# How long is the thermal entrance of a channel with a hot susceptor and a cold ceiling?

**Question.** Hydrogen at 100 mbar flows between a GaAs susceptor at 950 K and a parallel cooled ceiling. It enters at the ceiling temperature. Far downstream I expect a linear temperature profile between the two walls, but near the inlet the susceptor must also heat the gas. How does the susceptor heat flux depend on the distance $x$ from the inlet, and after what distance is it within 1 percent of its linear-profile value? Please show every step, including what to do about the gas density, which changes with temperature.

---

**Answer.** For plug flow of speed $U$ in a channel of height $H$,

$$
q_s(x)=\frac{\lambda\,\Delta T}{H}\left[1+2\sum_{n=1}^{\infty}\exp\!\left(-\frac{n^2\pi^2 a x}{UH^2}\right)\right],
$$

where $\lambda$ is the thermal conductivity, $a$ the thermal diffusivity and $\Delta T=T_s-T_c$ the difference between susceptor and ceiling temperatures. The flux is within 1 percent of $\lambda\Delta T/H$ from $x\approx$ 0.54 $UH^2/a$ onward. The derivation follows.

## 1. Premises

Let $y=0$ be the susceptor and $y=H$ the ceiling. The hot section begins at $x=0$. I assume:

1. The flow is steady and two-dimensional, and the walls are impermeable.
2. "Plug flow" means a uniform axial mass flux $G=\rho u$. The density $\rho$ may vary with temperature.
3. The gas is ideal, with constant heat capacity $c_p$ per unit mass and constant $\lambda$.
4. Viscous heating, pressure work, heat of reaction and absorption of radiation in the gas are left out. Thus $q_s$ is the conductive flux into the gas.
5. Axial conduction is left out at first. Section 7 restores it.

The boundary conditions are $T=T_s$ at $y=0$, $T=T_c$ at $y=H$, and $T=T_c$ at the inlet.

## 2. The energy balance

Steady mass conservation reads

$$
\frac{\partial(\rho u)}{\partial x}+\frac{\partial(\rho v)}{\partial y}=0 .
$$

Since $\rho u=G$ is constant, $\rho v$ does not depend on $y$. It vanishes at the impermeable susceptor, so $v=0$ throughout the channel. The gas therefore carries heat across the channel by conduction alone.

For a small volume element, the axial gain in enthalpy flow equals the net heat conducted in through its lower and upper faces:

$$
Gc_p\frac{\partial T}{\partial x}=\lambda\frac{\partial^2T}{\partial y^2}.
$$

Choose any reference temperature, with density $\rho_r$, and define $U=G/\rho_r$ and $a=\lambda/(\rho_rc_p)$. Then

$$
\frac{U}{a}=\frac{Gc_p}{\lambda},
$$

and $\rho_r$ has cancelled. The varying density thus causes no difficulty under these premises, provided that $U$ and $a$ refer to the same temperature and pressure.

With

$$
\theta=\frac{T-T_c}{\Delta T},\qquad \eta=\frac yH,\qquad \xi=\frac{ax}{UH^2},
$$

the problem becomes

$$
\frac{\partial\theta}{\partial\xi}=\frac{\partial^2\theta}{\partial\eta^2},\qquad
\theta(\xi,0)=1,\quad \theta(\xi,1)=0,\quad \theta(0,\eta)=0 .
$$

## 3. Solving for the temperature

A profile that no longer changes with $\xi$ has zero second derivative. The wall conditions make it $1-\eta$. Write

$$
\theta=1-\eta-\phi .
$$

The remainder $\phi$ obeys the same differential equation, vanishes at both walls, and starts from $\phi(0,\eta)=1-\eta$.

Separated solutions that vanish at both walls are $\sin(n\pi\eta)\,e^{-n^2\pi^2\xi}$ with $n=1,2,\ldots$. The sine coefficients of the inlet profile are, after one integration by parts,

$$
b_n=2\int_0^1(1-\eta)\sin(n\pi\eta)\,d\eta
=2\left[-\frac{(1-\eta)\cos n\pi\eta}{n\pi}\right]_0^1-\frac{2}{n\pi}\int_0^1\cos(n\pi\eta)\,d\eta
=\frac{2}{n\pi}.
$$

The last integral vanishes for integer $n\ge1$. Hence

$$
\theta(\xi,\eta)=1-\eta-\sum_{n=1}^{\infty}\frac{2}{n\pi}\sin(n\pi\eta)\,e^{-n^2\pi^2\xi}.
$$

This solution is unique among those that attain the inlet profile in mean square. The difference $w$ of two such solutions vanishes at both walls, so multiplying its equation by $w$ and integrating gives

$$
\frac{d}{d\xi}\int_0^1\frac{w^2}{2}\,d\eta=-\int_0^1\left(\frac{\partial w}{\partial\eta}\right)^2d\eta\le0 .
$$

The integral on the left starts at zero and cannot be negative, so $w=0$.

## 4. The wall fluxes

For $\xi\ge\xi_0>0$ the exponentials make the series and its differentiated series converge uniformly. It may therefore be differentiated term by term. At the susceptor,

$$
q_s=-\lambda\left.\frac{\partial T}{\partial y}\right|_{y=0}
=\frac{\lambda\Delta T}{H}f(\xi),\qquad
f(\xi)=1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2\xi}.
$$

This is the stated flux. At the ceiling $\cos n\pi=(-1)^n$, so the flux leaving the gas there is

$$
q_c=\frac{\lambda\Delta T}{H}\left[1+2\sum_{n=1}^{\infty}(-1)^ne^{-n^2\pi^2\xi}\right].
$$

The susceptor flux approaches the linear-profile value from above, because every term in its sum is positive. Near the inlet, Jacobi's theta-function identity puts $f$ in the equivalent form

$$
f(\xi)=\frac{1}{\sqrt{\pi\xi}}\left[1+2\sum_{m=1}^{\infty}e^{-m^2/\xi}\right].
$$

As $\xi\to0$ the bracket tends to 1, and

$$
q_s\to\lambda\Delta T\sqrt{\frac{U}{\pi a x}} .
$$

The height $H$ has dropped out: in this limit the susceptor flux does not depend on the position of the ceiling.

The susceptor flux follows the inlet limit almost down to the linear-profile value, then levels off. The plot shows $f(\xi)=q_sH/(\lambda\Delta T)$ without axial conduction, together with the inlet limit $1/\sqrt{\pi\xi}$; in these variables no other parameter remains to be fixed. The vertical line at $\xi\approx$ 0.54 marks where the excess over the linear-profile value has fallen to 1 percent.

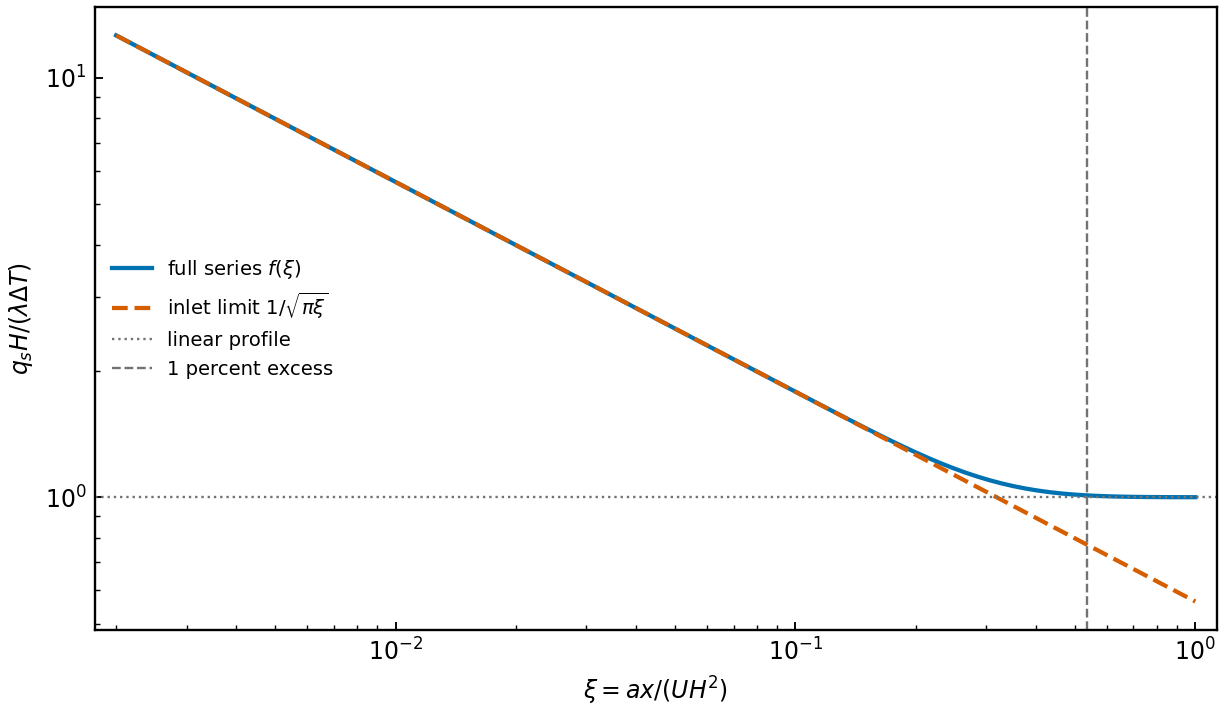

## 5. The entrance length

Let $\delta$ be the permitted relative excess of $q_s$ over $\lambda\Delta T/H$, and put $r=e^{-\pi^2\xi}$. The exact condition is

$$
2\left(r+r^4+r^9+\cdots\right)=\delta .
$$

Since $f$ decreases with $\xi$, it is met at one point, and the excess stays below $\delta$ beyond it. Keeping the first term gives $r=\delta/2$, or

$$
\xi_\delta=\frac{1}{\pi^2}\ln\frac{2}{\delta},\qquad
L_\delta=\frac{UH^2}{\pi^2a}\ln\frac{2}{\delta}.
$$

The omitted terms can be bounded. Since $n^2\ge n+2$ for $n\ge2$,

$$
\sum_{n=2}^{\infty}r^{n^2}\le r^4+r^5+r^6+\cdots=\frac{r^4}{1-r}.
$$

The root of the full condition has $r<\delta/2$, and its relative shortfall from $\delta/2$ is at most $(\delta/2)^3/(1-\delta/2)$. For $\delta$ equal to 1 percent this bound is 1.26 × 10⁻⁷, and $\xi_\delta=$ 0.5368. At the rounded-up value 0.54 the full series gives an excess of 0.969 percent, which meets the criterion.

The ceiling flux meets it too. At $r=\delta/2$ its relative deficit is $2(r-r^4+r^9-\cdots)$. This is an alternating series with decreasing terms, so it lies between zero and $2r=\delta$.

In terms of the mass flux,

$$
L_\delta=\frac{Gc_pH^2}{\pi^2\lambda}\ln\frac2\delta .
$$

At fixed $G$, $c_p$, $\lambda$ and $H$, the length does not depend on pressure. At fixed $U$ and reference temperature it is proportional to pressure, because $G=\rho_rU$.

## 6. A check by total heat

The difference between the wall fluxes must supply the gas's final enthalpy. Even terms cancel in $q_s-q_c$ and odd terms add. All remaining terms are positive, so they may be integrated one by one:

$$
\int_0^\infty(q_s-q_c)\,dx
=\frac{\lambda\Delta T}{H}\frac{UH^2}{a}\sum_{n\ \mathrm{odd}}\frac{4}{n^2\pi^2}
=\frac12Gc_pH\Delta T .
$$

Here $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$ and $\lambda U/a=Gc_p$ were used. The linear profile has a mean temperature rise of $\Delta T/2$, and the mass flow per unit width is $GH$. The required enthalpy flow is therefore also $Gc_pH\Delta T/2$.

## 7. Restoring axial conduction

Now add $\lambda\,\partial^2T/\partial x^2$ to the right side of the energy equation. Keep $T=T_c$ imposed at $x=0$, and let the hot section extend indefinitely downstream with bounded temperature. With $X=x/H$ and the Péclet number $\mathrm{Pe}=UH/a$,

$$
\mathrm{Pe}\,\frac{\partial\theta}{\partial X}
=\frac{\partial^2\theta}{\partial X^2}+\frac{\partial^2\theta}{\partial\eta^2}.
$$

Inserting $\sin(n\pi\eta)e^{-\sigma_nX}$ gives $\sigma_n^2+\mathrm{Pe}\,\sigma_n-n^2\pi^2=0$. Boundedness selects the positive root,

$$
\sigma_n=\frac{\mathrm{Pe}}2\left(\sqrt{1+\frac{4n^2\pi^2}{\mathrm{Pe}^2}}-1\right).
$$

The inlet profile is unchanged, and so are the coefficients $b_n$. The bracket in the flux becomes $1+2\sum_n e^{-\sigma_nX}$. Its first term gives the length $L_\delta^{\mathrm{ax}}=H\ln(2/\delta)/\sigma_1$. Dividing by $L_\delta=H\,\mathrm{Pe}\ln(2/\delta)/\pi^2$ yields

$$
\frac{L_\delta^{\mathrm{ax}}}{L_\delta}
=\frac12\left(1+\sqrt{1+\frac{4\pi^2}{\mathrm{Pe}^2}}\right).
$$

Axial conduction thus lengthens the entrance under this inlet condition, and the ratio tends to 1 as $\mathrm{Pe}\to\infty$.

## 8. Numerical illustration

Take the susceptor at 950 K, the ceiling and entering gas at 350 K, a pressure of 100 mbar, a height of 2 cm and an inlet speed of 3 m/s. The hydrogen is represented by a model gas with an assumed conductivity of 0.3 W/(m K) and an assumed molar heat capacity of 3.5 $R$. GaAs enters through the imposed surface temperature.

Let $M$ be the molar mass and $\kappa$ the molar heat capacity divided by $R$. The ideal-gas law gives $\rho=pM/(RT)$, while $c_p=\kappa R/M$. Thus $\rho c_p=\kappa p/T$, and at the inlet

$$
a=\frac{\lambda T_c}{\kappa p}.
$$

This is 30 cm²/s, so $\mathrm{Pe}=$ 20. The linear-profile flux $\lambda\Delta T/H$ is 0.900 W/cm². The two flux series give:

| $x$ (cm) | $\xi$ | $q_s$ without axial conduction (W/cm²) | $q_s$ with axial conduction (W/cm²) |
|---:|---:|---:|---:|
| 2 | 0.0500 | 2.27 | 2.35 |
| 5 | 0.125 | 1.44 | 1.46 |
| 10 | 0.250 | 1.05 | 1.06 |

The 1 percent entrance length without axial conduction is

$$
L_\delta=\frac{UH^2}{\pi^2a}\ln\frac2\delta,
$$

which gives **21.5 cm**. With axial conduction and the imposed inlet temperature, the model gives 22.0 cm, longer by a factor of 1.024.